# Gate length averaged over a finite width: limits and scaling

## 1. The model and its dimensions

A planar fully depleted silicon-on-insulator (FDSOI) transistor has a gate of width $W$. The coordinate $y$ runs across the width, perpendicular to the current, with $0\le y\le W$. The local gate length, the distance between the two gate edges, is $L(y)=L_0+\delta L(y)$. Angle brackets denote an average over an ensemble of devices of equal width. The premises are

$$\langle\delta L(y)\rangle=0,\qquad \langle\delta L(y)\,\delta L(y')\rangle=s^2e^{-|y-y'|/\xi}. \tag{1}$$

Here $s$ is the standard deviation of the local length and $\xi$ is its correlation length. We want the variance $\sigma^2$, from device to device, of the mean length

$$\bar L=\frac1W\int_0^W L(y)\,dy .$$

> **Predict.** The model contains four lengths: $L_0$, $s$, $\xi$ and $W$. On how many independent ratios does $\sigma^2/s^2$ depend?

Dimensional analysis allows three: $W/\xi$, $s/\xi$ and $L_0/\xi$. Adding a constant to $L$ leaves a variance unchanged, which removes $L_0$. The mean is linear in $\delta L$, so multiplying $s$ by a factor multiplies $\sigma$ by the same factor, which removes $s/\xi$. One ratio remains:

$$\sigma^2=s^2f(u),\qquad u=\frac W\xi .$$

Widening the gate therefore has the same effect on $\sigma$ as shortening the correlation length by the same factor.

## 2. The scaling function

Squaring $\bar L-L_0$ and averaging with (1) gives

$$\sigma^2=\frac{s^2}{W^2}\int_0^W\!\!\int_0^W e^{-|y-y'|/\xi}\,dy\,dy' .$$

> **Predict.** The integrand depends on the separation $r=|y-y'|$. Do all separations between $0$ and $W$ carry equal weight?

They do not: pairs with separations between $r$ and $r+dr$ occupy an area $2(W-r)\,dr$ of the integration square. With $t=r/W$,

$$f(u)=2\int_0^1(1-t)\,e^{-ut}\,dt. \tag{2}$$

The weight $2(1-t)$ integrates to one, so $f$ is a weighted average of the correlation and lies between $0$ and $1$. Integration by parts gives

$$f(u)=\frac2u\left[1-\int_0^1e^{-ut}\,dt\right]=\frac{2\,(u-1+e^{-u})}{u^2}. \tag{3}$$

In the original variables,

$$\boxed{\;\sigma^2=2s^2\,\frac\xi W\left[1-\frac\xi W\left(1-e^{-W/\xi}\right)\right]\;}$$

This holds for any positive $W$ and $\xi$ and for any distribution of $\delta L$ that satisfies (1).

Because $e^{-ut}$ falls as $u$ grows, (2) shows that **$f$ decreases** with $u$, and the first form of (3) shows that **$uf$ increases** with $u$ toward $2$. Hence

$$f(u)<\min\left(1,\frac2u\right). \tag{4}$$

## 3. The narrow gate, $W\ll\xi$

> **Predict.** As $u\to0$ the whole width shares one value of $\delta L$, so $f\to1$. Is the first correction of order $u$ or of order $u^2$?

Expand the exponential in (2). The weight has the moments $2\int_0^1(1-t)\,t^n\,dt=2/[(n+1)(n+2)]$, so

$$f(u)=2\sum_{n=0}^\infty\frac{(-u)^n}{(n+2)!}=1-\frac u3+\frac{u^2}{12}-\dots$$

The correction is of first order because the correlation in (1) falls linearly at small separation. Its size, $u/3$, is the mean separation of two points on the gate, $W/3$, measured in units of $\xi$. Taking the square root,

$$\sigma=s\left(1-\frac u6+\frac{u^2}{36}-\dots\right). \tag{5}$$

The inequalities $1-x<e^{-x}<1-x+x^2/2$ for $x>0$, inserted in (2), bound the remainder: $f$ exceeds $1-u/3$ by less than $u^2/12$.

> **Predict.** Averaging has removed the variance $s^2-\sigma^2$. In which quantity does it reappear?

Define the mean square variation within one device,

$$v=\frac1W\int_0^W\left[L(y)-\bar L\right]^2dy=\frac1W\int_0^W\delta L^2\,dy-(\bar L-L_0)^2 .$$

Its ensemble average is $\langle v\rangle=s^2-\sigma^2$. The local variance thus splits into a fraction $f$ between devices and a fraction $1-f$ within them. For a narrow gate the second part is $\langle v\rangle\simeq s^2W/(3\xi)$.

## 4. The wide gate, $W\gg\xi$

> **Predict.** The mean of $N$ independent values of variance $s^2$ has variance $s^2/N$. Does a wide gate act as $W/\xi$ independent segments?

Write (3) term by term:

$$f(u)=\frac2u-\frac2{u^2}+\frac{2e^{-u}}{u^2}. \tag{6}$$

The leading term gives $\sigma^2\simeq2s^2\xi/W$, which corresponds to $W/(2\xi)$ segments. The segment length is $2\xi$ because a point is correlated with its neighbours on both sides: $\int_{-\infty}^{\infty}e^{-|r|/\xi}\,dr=2\xi$.

> **Predict.** Where does the negative term $-2/u^2$ come from?

Carry out the inner integral of Section 2 at fixed $y$:

$$\int_0^We^{-|y-y'|/\xi}\,dy'=\xi\left[2-e^{-y/\xi}-e^{-(W-y)/\xi}\right].$$

The two exponentials represent the neighbours that are missing beyond the two ends of the gate. Integrated over $y$, each removes $\xi^2(1-e^{-u})$ from the double integral. Division by $W^2$ reproduces the last two terms of (6), so the correction is an end effect.

Expanding in $1/u$ gives the standard deviation and the effective number of segments, defined as $N_{\rm eff}=1/f$:

$$\sigma=s\sqrt{\frac2u}\left[1-\frac1{2u}+O(u^{-2})\right],\qquad N_{\rm eff}=\frac{u+1}{2}+O(u^{-1}). \tag{7}$$

The form $\sigma^2\simeq2s^2\xi/(W+\xi)$ therefore contains the leading term and its first correction.

## 5. Where the crossover lies

> **Predict.** At what width do the two limiting laws agree, and is the true $\sigma$ above or below them there?

The limits $f=1$ and $f=2/u$ meet at $u=2$, that is at $W=2\xi$. By (4) the true value lies below them: $f(2)=(1+e^{-2})/2$, which is 0.568.

Consider the piecewise estimate

$$\sigma_{\rm pw}=s\sqrt{\min(1,2/u)} .$$

The ratio $\sigma_{\rm pw}/\sigma$ rises for $u<2$, because $f$ decreases, and falls for $u>2$, because $uf$ increases. Its maximum is at $u=2$, where the estimate is too high by 32.7%.

A second definition of the crossover is the width at which the variances between and within devices are equal. Solving $f=1/2$ gives $u$ = 2.56.

> **Predict.** How far from the crossover must $u$ be for a limiting law to give $\sigma$ within a relative tolerance $\varepsilon$?

By (5) and (7), the excess $\sigma_{\rm pw}/\sigma-1$ is $u/6$ on the narrow side and $1/(2u)$ on the wide side, to leading order. For small $\varepsilon$ the narrow law therefore serves up to $u\simeq6\varepsilon$ and the wide law from $u\simeq1/(2\varepsilon)$ upward.

For a tolerance of 5% these estimates are 0.300 and 10. Solving with the full function (3) gives 0.300 and 10.8. Between these bounds lies a range of widths, spanning a factor of 35.8, in which neither law meets the tolerance.

How closely do the two limiting laws follow the true $\sigma$ through the crossover? The plot shows $\sigma/s=\sqrt{f(u)}$ from (3) and the piecewise estimate $\sigma_{\rm pw}/s$ against $u$, on logarithmic axes. The estimate lies above the full curve at every width, most of all at its corner $u=2$, and its excess is greater than 5% between the marked values $u$ = 0.300 and $u$ = 10.8.

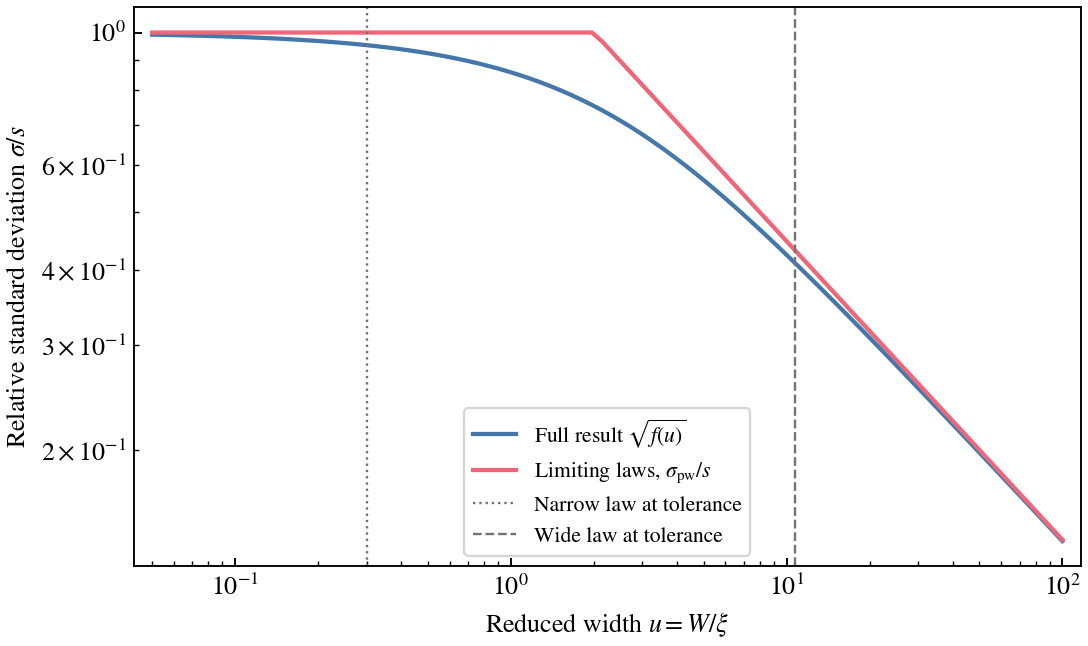

## 6. Scaling with width and correlation length

Define the local exponent

$$\beta(u)=-\frac12\frac{d\ln f}{d\ln u}=1-\frac{u\,(1-e^{-u})}{2\,(u-1+e^{-u})}. \tag{8}$$

Since $\sigma=s\sqrt{f(W/\xi)}$, the three sensitivities are

$$\frac{\partial\ln\sigma}{\partial\ln s}=1,\qquad\frac{\partial\ln\sigma}{\partial\ln W}=-\beta,\qquad\frac{\partial\ln\sigma}{\partial\ln\xi}=\beta .$$

They sum to one, as they must when all lengths are scaled together. The decrease of $f$ and the increase of $uf$ confine the exponent to $0<\beta<1/2$. Differentiating the logarithms of (5) and (7) gives

$$\beta\simeq\frac u6-\frac{u^2}{36}\quad(u\ll1),\qquad\beta\simeq\frac12-\frac1{2u}\quad(u\gg1).$$

The exponent passes through the midpoint $1/4$ at $u$ = 2.15, a third measure of the crossover.

> **Predict.** Can the variances of wide devices determine $s$ and $\xi$ separately?

At leading order they cannot, since they depend on the product $D=2s^2\xi$. In the limit $\xi\to0$ at fixed $D$, the law $\sigma^2=D/W$ holds at every width. The end effect separates the two parameters. By (6),

$$W\sigma^2=D-\frac{D\xi}{W}\left(1-e^{-u}\right),$$

so for $u\gg1$ the quantity $W\sigma^2$ is linear in $1/W$, with intercept $D$ and slope $-D\xi$. The ratio of slope to intercept gives $\xi$, and $D$ then gives $s$.

## 7. Numbers for the FDSOI transistor

Take $W$ = 200 nm, with assumed model parameters $s$ = 1.5 nm and $\xi$ = 20 nm. All values below belong to this model. The ratio is $u$ = 10, and the limiting laws meet at a width of 40 nm.

> **Predict.** Estimate $\sigma$ from the wide law, then lower it by the fraction $1/(2u)$.

The wide law gives 0.6708 nm, and the corrected form (7) gives 0.6373 nm. The full result is $f$ = 0.180 and $\sigma$ = 0.6364 nm. The uncorrected law is too high by 5.41%, which exceeds the tolerance of Section 5. The gate acts as 5.56 independent segments, and 82% of the local variance lies within devices.

Each row of the table can be reached in two ways: by changing the width at fixed $\xi$, or by changing the correlation length at fixed $W$.

| $u$ | $W$ (nm) at $\xi$ = 20 nm | $\xi$ (nm) at $W$ = 200 nm | $\sigma$ (nm) | $\sigma_{\rm pw}$ (nm) | $\beta$ |
|---|---|---|---|---|---|
| 0.50 | 10 | 400 | 1.38 | 1.50 | 0.0766 |
| 2.0 | 40 | 100 | 1.13 | 1.50 | 0.238 |
| 10 | 200 | 20 | 0.636 | 0.671 | 0.444 |
| 40 | 800 | 5 | 0.331 | 0.335 | 0.487 |

> **Predict.** Does a gate four times as wide halve $\sigma$?

It falls short, because the increase of $uf$ implies $f(4u)>f(u)/4$. Starting from 200 nm, the fourfold width multiplies $\sigma$ by 0.520. Halving it requires a width of 868 nm.

## 8. Small and large roughness amplitude

The amplitude $s$ has no crossover in $\sigma$, which is proportional to it. A nonlinear response supplies a length with which $s$ can be compared. Add three premises:

- The channel consists of independent parallel strips in subthreshold conduction. Each carries a current per width proportional to $\exp[q(V_G-V_T)/(mk_BT)]$, with a prefactor and a slope factor $m$ that do not depend on $L$. Here $V_G$ is the gate voltage, $q$ the elementary charge and $T$ the temperature.
- The local threshold voltage is $V_T=V_{T0}+K\,\delta L$ for all $\delta L$, with constant $K>0$.
- The field $\delta L(y)$ is Gaussian.

Relative to the current $I_0$ of a smooth gate,

$$\frac I{I_0}=\frac1W\int_0^We^{-\delta L(y)/\ell}\,dy,\qquad\ell=\frac{mk_BT}{qK}.$$

The new dimensionless parameter is $a=s/\ell$. Define the device's threshold shift as $\Delta V_T=-(mk_BT/q)\ln(I/I_0)$. To first order in $\delta L/\ell$ it equals $K(\bar L-L_0)$, so its standard deviation is $K\sigma$.

> **Predict.** Beyond first order, the current involves powers of the correlation $e^{-r/\xi}$. What correlation length does the $k$th power have?

It has the length $\xi/k$, so averaging it over the width gives $f(ku)$. For a Gaussian variable $X$ of zero mean, $\langle e^X\rangle=e^{\langle X^2\rangle/2}$. Hence $\langle I\rangle=I_0e^{a^2/2}$, and the product of the exponential factors of two strips a distance $r$ apart averages to $\exp(a^2+a^2e^{-r/\xi})$. The relative variance $R=\operatorname{Var}(I)/\langle I\rangle^2$ is then

$$R=2\int_0^1(1-t)\left[\exp\left(a^2e^{-ut}\right)-1\right]dt=\sum_{k=1}^\infty\frac{a^{2k}}{k!}\,f(ku). \tag{9}$$

**Small $a$.** The first two terms give

$$R=a^2f(u)\left[1+\frac{a^2}{2}\,\frac{f(2u)}{f(u)}+O(a^4)\right].$$

Define the crossover $a_c$ by equality of these terms: $a_c^2=2f(u)/f(2u)$. Since $f(u)/2<f(2u)<f(u)$, it lies between $\sqrt2$ and $2$ at every width.

**Large $a$ at fixed $u$.** Substitute $x=a^2ut$ in (9). The exponential becomes $e^{a^2}e^{-x}[1+x^2/(2a^2)+\dots]$, and $1-t$ becomes $1-x/(a^2u)$. Integrating term by term from zero to infinity gives

$$R\simeq\frac{2e^{a^2}}{a^2u}\left[1+\frac{1-1/u}{a^2}\right].$$

The factor $e^{-x}$ decays over a separation $\xi/a^2$, which replaces $\xi$ as the averaging length in this regime.

> **Predict.** Take $T$ = 300 K and assumed values $m$ = 1.2 and $K$ = 5 mV/nm. On which side of $a_c$ is the transistor of Section 7?

These values give $\ell$ = 6.20 nm and $a$ = 0.242, below $a_c$ = 1.95. Reaching the crossover at the same $s$ would require $K$ = 40.3 mV/nm. To first order, the threshold voltage has a standard deviation of 3.18 mV and the current a relative standard deviation of 10.26%. The second term raises $R$ by 1.54%, and the full expression (9) gives a relative standard deviation of 10.34%.